Dear colleague,

The two-pulse echo of an electron spin coupled to a nucleus of spin 1/2 is modulated at the sum of the two nuclear frequencies. For couplings much smaller than the nuclear Larmor frequency, this sum lies slightly above twice that frequency, and in a powder the displacement gives you the electron–nucleus distance, to leading order, without a knowledge of the isotropic coupling. I derive the displacement first to second order in the coupling and then in closed form, so that you can see what the second-order formula leaves out.

### Premises and conventions

I use SI units and dimensionless spin operators. Hamiltonians are divided by $\hbar$, so all couplings and frequencies are angular frequencies; numerical values are quoted after division by $2\pi$. The static field $B_0$ points along $z$.

1. One electron spin $S=1/2$, with the isotropic g factor $g_e>0$, is coupled to one nucleus with $I=1/2$ and $g_n>0$. Their magnetic moments are $-g_e\mu_B\mathbf S$ and $+g_n\mu_N\mathbf I$. The Larmor frequencies $\omega_S=g_e\mu_BB_0/\hbar$ and $\omega_I=g_n\mu_NB_0/\hbar$ are both positive.
2. The hyperfine interaction consists of an isotropic part $a\,\mathbf S\cdot\mathbf I$ and the interaction of two point dipoles a distance $r$ apart, whose strength $T$ is defined below. The pair does not move or relax during the pulse sequence.
3. The electron Zeeman frequency is much larger than $\omega_I$, $|a|$ and $T$, and I keep the part of the Hamiltonian that commutes with $S_z$.
4. The coupling is weak at every orientation: $|a+2T|<2\omega_I$ and $|a-T|<2\omega_I$. Wherever I expand in powers of the coupling, I use the stronger condition $|a|,T\ll\omega_I$.
5. The pulses are instantaneous, act on the electron alone and have the same flip angle for all pairs. Before the first pulse, the part of the density operator that differs from a multiple of the unit operator is proportional to $S_z$.
6. The sample is a powder: all pairs have the same $a$ and $r$, and the unit vector $\mathbf n$ from electron to nucleus is uniformly distributed over the sphere.

### The spin Hamiltonian

Two point moments $\boldsymbol\mu_e$ and $\boldsymbol\mu_n$ have the energy

$$E=\frac{\mu_0}{4\pi r^3}\left[\boldsymbol\mu_e\cdot\boldsymbol\mu_n-3(\boldsymbol\mu_e\cdot\mathbf n)(\boldsymbol\mu_n\cdot\mathbf n)\right].$$

Insert the moments of premise 1. The negative sign of the electron moment reverses the bracket, and with the Zeeman and isotropic terms added,

$$H=\omega_SS_z-\omega_II_z+a\,\mathbf S\cdot\mathbf I+T\left[3(\mathbf S\cdot\mathbf n)(\mathbf I\cdot\mathbf n)-\mathbf S\cdot\mathbf I\right],\tag{1}$$

$$T=\frac{K}{r^3},\qquad K=\frac{\mu_0\,g_eg_n\mu_B\mu_N}{4\pi\hbar}.\tag{2}$$

Choose the $x$ axis so that $\mathbf n=(\sin\theta,0,\cos\theta)$, where $\theta$ is the angle between $\mathbf n$ and the field. Equation (1) is unchanged by $\mathbf n\to-\mathbf n$, so it suffices to take $0\le\theta\le\pi/2$, with the normalised powder weight $\sin\theta\,d\theta$.

Premise 3 removes the terms in $S_x$ and $S_y$. The term $S_zI_x$ commutes with $S_z$ and stays. In a frame that rotates the electron spin about $z$ at the microwave frequency, with resonance offset $\Omega$,

$$H=\Omega S_z-\omega_II_z+A\,S_zI_z+B\,S_zI_x,\tag{3}$$

$$\begin{aligned}A&=a+T(3\cos^2\theta-1)=a+\tfrac12T+\tfrac32T\cos2\theta,\\ B&=3T\sin\theta\cos\theta=\tfrac32T\sin2\theta.\end{aligned}\tag{4}$$

The isotropic coupling appears in $A$ and is absent from $B$.

### The two nuclear frequencies

Since (3) commutes with $S_z$, it splits into two nuclear blocks, labelled $\alpha$ for $m_S=+1/2$ and $\beta$ for $m_S=-1/2$. They are $\Omega/2+\mathbf w_\alpha\cdot\mathbf I$ and $-\Omega/2+\mathbf w_\beta\cdot\mathbf I$, with

$$\mathbf w_\alpha=\left(\tfrac12B,\;0,\;-\omega_I+\tfrac12A\right),\qquad \mathbf w_\beta=\left(-\tfrac12B,\;0,\;-\omega_I-\tfrac12A\right).\tag{5}$$

For spin 1/2 the operator $\mathbf w\cdot\mathbf I$ has the eigenvalues $\pm|\mathbf w|/2$. The nuclear transition frequencies are therefore the lengths of these vectors:

$$\omega_\alpha=\sqrt{\left(\omega_I-\tfrac12A\right)^2+\tfrac14B^2},\qquad \omega_\beta=\sqrt{\left(\omega_I+\tfrac12A\right)^2+\tfrac14B^2}.\tag{6}$$

I write $\omega_\pm=\omega_\alpha\pm\omega_\beta$. The hyperfine terms cancel in the vector sum, so $|\mathbf w_\alpha+\mathbf w_\beta|=2\omega_I$, and the triangle inequality gives $\omega_+\ge2\omega_I$. Equality requires the two vectors to be parallel. By premise 4 both have a negative $z$ component, while their $x$ components are opposite, so they are parallel when $B=0$ and not otherwise. Any shift of the sum frequency is thus upward, and it vanishes at $\theta=0$ and $\theta=\pi/2$.

### Why the echo contains the sum

Take the sequence $\pi/2$, delay $\tau$, $\pi$, delay $\tau$, with both pulses about $x$. The first pulse turns $S_z$ into a multiple of $S_y$. The two blocks of the density operator that connect $\alpha$ with $\beta$ are then proportional to the nuclear unit matrix. Define the nuclear propagators

$$U_j=e^{-i\tau\,\mathbf w_j\cdot\mathbf I}=c_j-is_j\,\mathbf e_j\cdot\boldsymbol\sigma,\qquad j=\alpha,\beta,$$

where $\boldsymbol\sigma=2\mathbf I$ is the vector of Pauli matrices, $\mathbf e_j=\mathbf w_j/\omega_j$, $c_j=\cos(\omega_j\tau/2)$ and $s_j=\sin(\omega_j\tau/2)$.

During the first delay the block $\rho_{\beta\alpha}$ becomes proportional to $e^{i\Omega\tau}U_\beta U_\alpha^\dagger$. The $\pi$ pulse exchanges the labels $\alpha$ and $\beta$ and so moves this matrix into $\rho_{\alpha\beta}$. The second delay multiplies it by $e^{-i\Omega\tau}U_\alpha$ from the left and by $U_\beta^\dagger$ from the right. The offset cancels. The transverse electron magnetisation is proportional to the nuclear trace of this block, so the echo, normalised to 1 at $\tau=0$, is

$$V(\tau)=\tfrac12\operatorname{Tr}\left(XY^\dagger\right),\qquad X=U_\alpha U_\beta,\quad Y=U_\beta U_\alpha.\tag{7}$$

This trace is real, because $XY^\dagger$ is a unitary $2\times2$ matrix of determinant 1. Unitarity of $X$ and $Y$ then gives

$$\operatorname{Tr}\left[(X-Y)(X-Y)^\dagger\right]=4\,(1-V).$$

The commutation rule of the Pauli matrices gives $X-Y=-2is_\alpha s_\beta(\mathbf e_\alpha\times\mathbf e_\beta)\cdot\boldsymbol\sigma$, so the same trace equals $8s_\alpha^2s_\beta^2|\mathbf e_\alpha\times\mathbf e_\beta|^2$. From (5), $|\mathbf w_\alpha\times\mathbf w_\beta|=\omega_I|B|$. Hence

$$V=1-2k\,s_\alpha^2s_\beta^2,\qquad k=\left(\frac{\omega_IB}{\omega_\alpha\omega_\beta}\right)^2.\tag{8}$$

Use $2s_j^2=1-\cos\omega_j\tau$ and write the product of the two cosines as a sum:

$$V=1-\frac k2+\frac k2\left(\cos\omega_\alpha\tau+\cos\omega_\beta\tau\right)-\frac k4\left(\cos\omega_+\tau+\cos\omega_-\tau\right).\tag{9}$$

In your cosine spectrum each orientation therefore contributes a line at $\omega_+$ with the amplitude $-k/4$, opposite in sign to the basic lines at $\omega_\alpha$ and $\omega_\beta$.

### The sum frequency to second order

By premise 4 the quantities $\omega_I\mp A/2$ are positive and can be taken out of the roots in (6). The binomial series $\sqrt{1+\epsilon}=1+\epsilon/2-\epsilon^2/8+\dots$ gives

$$\omega_{\alpha,\beta}=\omega_I\mp\frac A2+\frac{B^2}{8(\omega_I\mp A/2)}-\frac{B^4}{128(\omega_I\mp A/2)^3}+\dots,$$

with the upper sign for $\alpha$. When the two are added, the terms $\mp A/2$ cancel. So does every other odd order, since reversing the signs of $A$ and $B$ exchanges $\omega_\alpha$ and $\omega_\beta$ and leaves their sum unchanged. The terms in $B^2$ combine to

$$\frac{\omega_IB^2}{4\omega_I^2-A^2}=\frac{B^2}{4\omega_I}+\frac{A^2B^2}{16\omega_I^3}+\dots,$$

and those in $B^4$ to $-B^4/(64\omega_I^3)$ in leading order. Through fourth order,

$$\omega_+=2\omega_I+\frac{B^2}{4\omega_I}+\frac{A^2B^2}{16\omega_I^3}-\frac{B^4}{64\omega_I^3}+\dots\tag{10}$$

The coupling $A$, and with it $a$, first enters in fourth order. Keeping the second order and inserting $B$ from (4), I obtain

$$\boxed{\;\omega_+=2\omega_I+\Delta\sin^22\theta,\qquad \Delta=\frac{9T^2}{16\,\omega_I}\;}\tag{11}$$

The shift is largest at $\theta=45^\circ$, where it equals $\Delta$.

### The powder line

Let $y=(\omega_+-2\omega_I)/\Delta=\sin^22\theta$ be the position within the line. Each $y$ between 0 and 1 is reached at two angles, $\theta_1<\pi/4$ and $\pi/2-\theta_1$. At both,

$$\left|\frac{dy}{d\theta}\right|=4\sin2\theta\,|\cos2\theta|=4\sqrt{y(1-y)}.$$

Their powder weights add up to

$$\sin\theta_1+\cos\theta_1=\sqrt{1+\sin2\theta_1}=\sqrt{1+\sqrt y}.$$

Divide the weight by the slope and use $1-y=(1-\sqrt y)(1+\sqrt y)$. The fraction of pairs per unit $y$ is

$$P(y)=\frac{1}{4\sqrt y\,\sqrt{1-\sqrt y}}.\tag{12}$$

This density diverges at both ends, but the spectrum weights each pair by $k/4$. In leading order $\omega_\alpha\omega_\beta=\omega_I^2$ in (8), so that $k/4=B^2/(4\omega_I^2)=(\Delta/\omega_I)\,y$. The amplitude per unit $y$ is then $-G(y)$, with

$$G(y)=\frac{\Delta}{\omega_I}\,yP(y)=\frac{\Delta}{4\omega_I}\,\frac{\sqrt y}{\sqrt{1-\sqrt y}},\qquad 0<y<1.\tag{13}$$

At the lower end $G$ vanishes as $\sqrt y$: the orientations with no shift also produce no modulation. At the upper end $1-\sqrt y\to(1-y)/2$, and

$$G(y)\to\frac{\Delta}{2\sqrt2\,\omega_I}\,\frac1{\sqrt{1-y}}.$$

The powder line thus has one singularity, of inverse square-root form. It lies at $2\omega_I+\Delta$ and comes from the pairs near $\theta=45^\circ$.

The area and centroid follow from two powder averages. With $u=\cos\theta$, which is uniformly distributed between 0 and 1, we have $y=4u^2(1-u^2)$ and

$$\langle y\rangle=4\left(\tfrac13-\tfrac15\right)=\tfrac8{15},\qquad \langle y^2\rangle=16\left(\tfrac15-\tfrac27+\tfrac19\right)=\tfrac{128}{315}.$$

The area under $G$ is $(\Delta/\omega_I)\langle y\rangle=3T^2/(10\,\omega_I^2)$. If you raise the field, the shift therefore falls as $1/B_0$ and the area as $1/B_0^2$. The centroid lies above $2\omega_I$ by

$$\bar\Delta=\Delta\,\frac{\langle y^2\rangle}{\langle y\rangle}=\frac{16}{21}\,\Delta=\frac{3T^2}{7\omega_I}.\tag{14}$$

Suppose that your spectrum is this line convolved with a smooth, even function $L$ that has a single maximum, with $L''(0)<0$, and a width much greater than $\Delta$. The offset $z$ of its peak from $2\omega_I$ satisfies

$$\int_0^1G(y)\,L'(z-y\Delta)\,dy=0.$$

To leading order in the ratio of $\Delta$ to the width, $L'(z-y\Delta)=L''(0)(z-y\Delta)$, and the solution is $z=\bar\Delta$. You should therefore read a resolved edge with (11) and the peak of a strongly broadened line with (14).

### The singularity in closed form

To find how the edge depends on $a$, I return to (6) without expanding. Define

$$x=\cos2\theta,\qquad D=\tfrac34T,\qquad \xi=\frac{2a+T}{4\omega_I},\qquad p=\omega_I(1-\xi),\qquad q=\omega_I(1+\xi).$$

By (4), $\omega_I-A/2=p-Dx$, $\omega_I+A/2=q+Dx$ and $B^2/4=D^2(1-x^2)$. Premise 4 says that $p>D$ and $q>D$, which implies $|\xi|<1$. The terms in $x^2$ cancel in (6), leaving

$$\omega_\alpha^2=p^2+D^2-2pDx,\qquad \omega_\beta^2=q^2+D^2+2qDx.\tag{15}$$

The basic lines thus run from $p-D$ to $p+D$ and from $q-D$ to $q+D$, each over a width $3T/2$. Since $p+q=2\omega_I$, both end below $2\omega_I$, and so does the line at $|\omega_-|$. No other line of (9) overlaps the sum line.

Multiplying the first of equations (15) by $q$ and the second by $p$ and adding eliminates the orientation:

$$q\,\omega_\alpha^2+p\,\omega_\beta^2=(p+q)(pq+D^2).$$

Multiplying out both sides verifies the identity

$$pq\,(\omega_\alpha+\omega_\beta)^2=(p+q)\left(q\,\omega_\alpha^2+p\,\omega_\beta^2\right)-(q\,\omega_\alpha-p\,\omega_\beta)^2.$$

Together these give

$$\omega_+^2=4\omega_I^2\left(1+\frac{D^2}{pq}\right)-\frac{(q\,\omega_\alpha-p\,\omega_\beta)^2}{pq}.\tag{16}$$

The first term is independent of orientation, and the term subtracted from it is non-negative. The sum is therefore largest where $q\,\omega_\alpha=p\,\omega_\beta$. Squaring this condition and inserting (15) gives $D^2(q^2-p^2)=2pqD(p+q)\,x$, with the solution

$$x_*=\cos2\theta_*=\frac D2\left(\frac1p-\frac1q\right)=\frac{3T\xi}{4\omega_I(1-\xi^2)}.\tag{17}$$

Both $D/p$ and $D/q$ lie between 0 and 1, so $|x_*|<1/2$ and the powder contains this orientation. As $x_*$ is of second order in the coupling, $\theta_*$ tends to $45^\circ$ when the coupling becomes small. With $D^2=\omega_I\Delta$ and $pq=\omega_I^2(1-\xi^2)$, the maximum of $\omega_+$ lies above $2\omega_I$ by

$$\Delta_*=2\omega_I\left[\sqrt{1+\frac{\Delta}{\omega_I(1-\xi^2)}}-1\right].\tag{18}$$

Differentiating the roots of (15) twice gives

$$\frac{d^2\omega_+}{dx^2}=-D^2\left(\frac{p^2}{\omega_\alpha^3}+\frac{q^2}{\omega_\beta^3}\right)<0.$$

Hence $x_*$ is the single stationary point, and $\omega_+$ falls off quadratically on either side of it. The powder weight and $k$ are finite and nonzero there, so the line keeps its inverse square-root singularity, now at $2\omega_I+\Delta_*$, throughout the range of premise 4.

Expanding the root in (18) gives

$$\Delta_*=\Delta\left[1+\xi^2-\frac{\Delta}{4\omega_I}+\dots\right],\tag{19}$$

which agrees with (10) at $\theta=\pi/4$. The isotropic coupling thus affects the shift through the relative correction $\xi^2=(2a+T)^2/(16\omega_I^2)$, and it is absent from the leading order.

### The distance

Equation (11) gives $T=\tfrac43\sqrt{\omega_I\Delta}$, and (2) turns this into

$$\boxed{\;r=\left(\frac{3K}{4\sqrt{\omega_I\Delta}}\right)^{1/3}\;}\tag{20}$$

This holds under premises 1 to 6 with $|a|,T\ll\omega_I$. Since $r\propto\Delta^{-1/6}$, a small error $\delta\Delta$ in your reading produces $\delta r/r=-\delta\Delta/(6\Delta)$. If you were to insert the centroid (14) in place of the edge, you would overestimate $r$ by the factor $(21/16)^{1/6}$, which is 1.046.

The closed form can be inverted as well. Solving (18) for $\Delta$ gives $\Delta=\Delta_*\,[1+\Delta_*/(4\omega_I)]\,(1-\xi^2)$, and therefore

$$r=\frac{r_{\min}}{(1-\xi^2)^{1/6}},\qquad r_{\min}=\left(\frac{3K}{4\sqrt{\omega_I\Delta_*\,[1+\Delta_*/(4\omega_I)]}}\right)^{1/3}.\tag{21}$$

You can compute $r_{\min}$ from the field and the position of the edge. It is a lower bound on $r$ for every $a$ allowed by premise 4, and it equals $r$ when $a=-T/2$.

### A proton near an oxide defect at X band

Take as a model a paramagnetic defect in an amorphous gate oxide with one proton nearby, obeying premises 1 to 6, in a field of 350 mT. I assume the free-electron g factor for the defect, a nuclear g factor of 5.586, a distance of 0.25 nm and an isotropic coupling $a/2\pi$ of 2 MHz. The results belong to this model.

The electron resonates at 9.81 GHz and the free proton at 14.90 MHz, so the unshifted sum would lie at 29.81 MHz. Equation (2) gives a dipolar coupling $T/2\pi$ of 5.06 MHz, and premise 4 is satisfied. Each basic line is spread over 7.59 MHz.

The second-order shift $\Delta/2\pi$ from (11) is 0.967 MHz, and the centroid (14) is shifted by 0.736 MHz. The closed form (18) gives a shift of 0.973 MHz, which puts the singularity at 30.78 MHz; by (17) it comes from pairs at 43.9° to the field. Diagonalising the full Hamiltonian (1) at that angle changes the sum frequency by 0.68 kHz, which is the effect there of the terms dropped under premise 3.

In the table I keep the distance fixed and add two other assumed values of $a$. The third column is the distance you would infer by inserting the edge $\Delta_*$ into the second-order formula (20), and the fourth is the bound (21).

| $a/2\pi$ (MHz) | $\Delta_*/2\pi$ (MHz) | $r$ from (20) (nm) | $r_{\min}$ (nm) |
|---|---|---|---|
| 0 | 0.958 | 0.2504 | 0.2497 |
| 2 | 0.973 | 0.2497 | 0.2490 |
| 4 | 0.999 | 0.2486 | 0.2480 |

From the first row to the last, the two basic lines move in opposite directions by 2.0 MHz each, while the singularity of the sum line moves by 40 kHz. In all three cases the second-order formula returns the assumed distance of 0.25 nm to within 1 percent, with no use of the value of $a$.

Both estimates of the distance stay close to the assumed value around $a=-T/2$ and fall below it as $|2a+T|$ grows. The plot shows the second-order formula (20), evaluated with the edge $\Delta_*$, and the bound (21) as functions of $a/2\pi$, with the distance fixed at 0.25 nm and the field at 350 mT. The bound touches the assumed distance at $a=-T/2$, where $a/2\pi$ is −2.53 MHz, and the second-order formula lies slightly above it there.

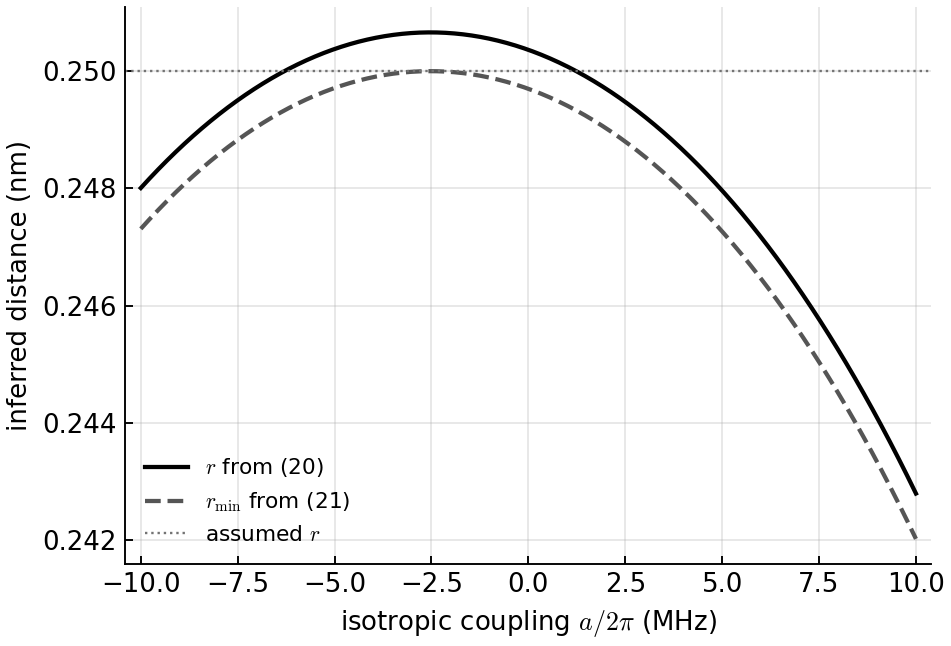

